# Chromium transport by iodine: what if the reaction enthalpy varies with temperature?

## The result and its premises

Solid chromium reacts with iodine vapour to form a gaseous iodide:

$$\mathrm{Cr(s)+I_2(g)\rightleftharpoons CrI_2(g)}$$

Take a model in which both gases are ideal, no other gas species is present, chromium is pure and has unit activity, and no solid or liquid iodide forms. Equilibrium holds at two temperatures $T_1<T_2$, with the same total pressure $P$ at both. Then

$$K=\frac{p_{\mathrm{CrI_2}}}{p_{\mathrm{I_2}}},\qquad p_{\mathrm{I_2}}+p_{\mathrm{CrI_2}}=P .$$

Let $\Delta p=p_{\mathrm{CrI_2}}(T_2)-p_{\mathrm{CrI_2}}(T_1)$. Because the two pressures add up to $P$, the iodine pressure changes by $-\Delta p$.

Now compare reactions that share the same enthalpy $\Delta H$ but differ in entropy. For constant, nonzero $\Delta H$, the magnitude of $\Delta p$ is largest when $K(T_1)K(T_2)=1$, and it is then

$$|\Delta p|_{\max}=P\tanh\left[\frac{|\Delta H|}{4R}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

The assumption under study is the constancy of $\Delta H$.

**Predict.** If $\Delta H$ varies with temperature, which part has to change: the condition $K(T_1)K(T_2)=1$, the tanh, or its argument?

## Where the assumption enters

Solving the two pressure equations gives $p_{\mathrm{CrI_2}}=PK/(1+K)$. Describe the two equilibrium constants by their logarithmic mean and difference:

$$m=\tfrac12\left[\ln K(T_1)+\ln K(T_2)\right],\qquad u=\ln K(T_2)-\ln K(T_1).$$

Then $K(T_2)=e^{m+u/2}$ and $K(T_1)=e^{m-u/2}$. Subtracting the two pressures gives

$$\Delta p=P\,\frac{\sinh(u/2)}{\cosh m+\cosh(u/2)} .$$

A change of reaction entropy that is the same at both temperatures shifts $m$ and leaves $u$ alone. The denominator is smallest at $m=0$, which means $K(T_1)K(T_2)=1$. There

$$\Delta p=P\tanh\frac u4 .$$

Nothing so far has used a constant enthalpy. It enters in the next step, through the van 't Hoff equation $d\ln K/dT=\Delta H/(RT^2)$:

$$u=\int_{T_1}^{T_2}\frac{\Delta H(T)}{RT^2}\,dT .$$

With constant $\Delta H$ the integral is $\Delta H\,(1/T_1-1/T_2)/R$, and the stated result follows.

So the answer is the argument. The optimum condition and the tanh both survive.

## The first correction

Let the enthalpy be known at a reference temperature $T_0$, where its value is $\Delta H_0$. Keep the first term of its temperature dependence, with a constant reaction heat capacity $\Delta C_p$ (products minus reactants):

$$\Delta H(T)=\Delta H_0+\Delta C_p\,(T-T_0).$$

**Predict.** The integral will replace $\Delta H$ by the enthalpy at some single temperature. Must that temperature lie between $T_1$ and $T_2$?

Integrating term by term gives

$$u=\frac{1}{R}\left(\frac1{T_1}-\frac1{T_2}\right)\left[\Delta H_0+\Delta C_p\,(T_*-T_0)\right],$$

$$T_*=\frac{\ln(T_2/T_1)}{1/T_1-1/T_2}.$$

Yes, it must: $T_*$ is the mean of $T$ over the interval with the positive weight $1/T^2$.

Write $u_0$ for the value of $u$ with $\Delta C_p=0$. Expanding the tanh to first order in $\Delta C_p$ gives the correction to the optimum difference:

$$\delta(\Delta p)=\frac{P\,\Delta C_p\,(T_*-T_0)}{4R\cosh^2(u_0/4)}\left(\frac1{T_1}-\frac1{T_2}\right).$$

Dividing by $\Delta p_0=P\tanh(u_0/4)$ makes its size easier to read:

$$\frac{\delta(\Delta p)}{\Delta p_0}=\frac{u_0/2}{\sinh(u_0/2)}\;\frac{\Delta C_p\,(T_*-T_0)}{\Delta H_0}.$$

The first factor lies between 0 and 1 for $u_0\neq0$. To first order, the relative change in pressure difference is therefore smaller in magnitude than the relative change in enthalpy.

## Size for the chromium–iodine model

Take $T_1=$ 1100 K, $T_2=$ 1300 K and $P=$ 10 kPa. The model has an assumed enthalpy $\Delta H_0=$ 50 kJ/mol at $T_0=$ 298.15 K and an assumed heat capacity change $\Delta C_p=$ −5 J/(mol K). The results below belong to this model.

**Predict.** The reaction is endothermic and $\Delta C_p$ is negative. Does the bound rise or fall?

The effective temperature is $T_*=$ 1194 K, above $T_0$. The enthalpy there is 45.5 kJ/mol, below $\Delta H_0$, so the bound falls.

| Optimum pressure difference | Value (kPa) |
|---|---:|
| Constant $\Delta H=\Delta H_0$ | 2.07 |
| First correction | −0.180 |
| Sum of these two | 1.89 |
| Full tanh with constant $\Delta C_p$ | 1.89 |

The first correction is −8.70 % of the constant-enthalpy value.

## Has the optimum moved?

**Predict.** The condition is still $K(T_1)K(T_2)=1$. Does the same reaction entropy satisfy it?

Let $\Delta S_0$ be the standard reaction entropy at $T_0$. Since $\Delta S(T)=\Delta S_0+\Delta C_p\ln(T/T_0)$, the relation $\ln K=-\Delta H/(RT)+\Delta S/R$ becomes

$$\ln K=-\frac{\Delta H_0}{RT}+\frac{\Delta S_0}{R}+\frac{\Delta C_p}{R}\,g(T),$$

$$g(T)=\ln\frac{T}{T_0}+\frac{T_0}{T}-1 .$$

The constant-enthalpy calculation selects $\Delta S_0=\tfrac12\Delta H_0(1/T_1+1/T_2)$. If that entropy is kept, the heat capacity moves the mean logarithm away from zero:

$$m=\frac{\Delta C_p}{2R}\left[g(T_1)+g(T_2)\right].$$

So the required entropy does change, although the condition on $K$ does not. In the model $m=$ −0.384. Compared with the new optimum, the pressure difference loses the fraction

$$\frac{\cosh m-1}{\cosh m+\cosh(u/2)},$$

which is 3.48 % here. Since $\cosh m-1$ begins with $m^2/2$, this loss is second order in $\Delta C_p$. It therefore leaves the first correction unchanged.

The reaction entropy $\Delta S_0$ is varied in the plot of $\Delta p$, with $T_1=$ 1100 K, $T_2=$ 1300 K, $P=$ 10 kPa and $\Delta H_0=$ 50 kJ/mol at $T_0=$ 298.15 K held fixed. One curve has constant $\Delta H$, the other $\Delta C_p=$ −5 J/(mol K). The heat capacity lowers the maximum and moves it from 42.0 to 45.2 J/(mol K).

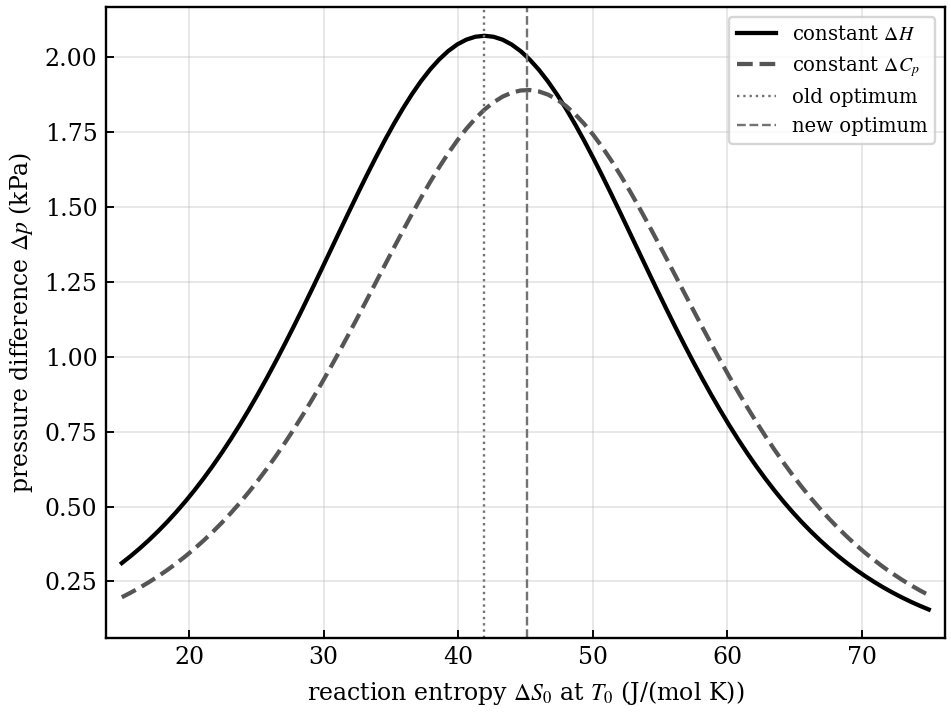

## Use the result without the error

For constant $\Delta C_p$, put $\Delta H(T_*)$ into the original tanh formula. This reproduces the full integral, so no expansion is needed.

**Last prediction.** Keep $\Delta C_p<0$ and $T_0<T_*$, but let $\Delta H_0$ be negative. What happens to the bound?

Now $\Delta C_p(T_*-T_0)$ has the same sign as $\Delta H_0$. The magnitude of $u$ grows, and the bound rises.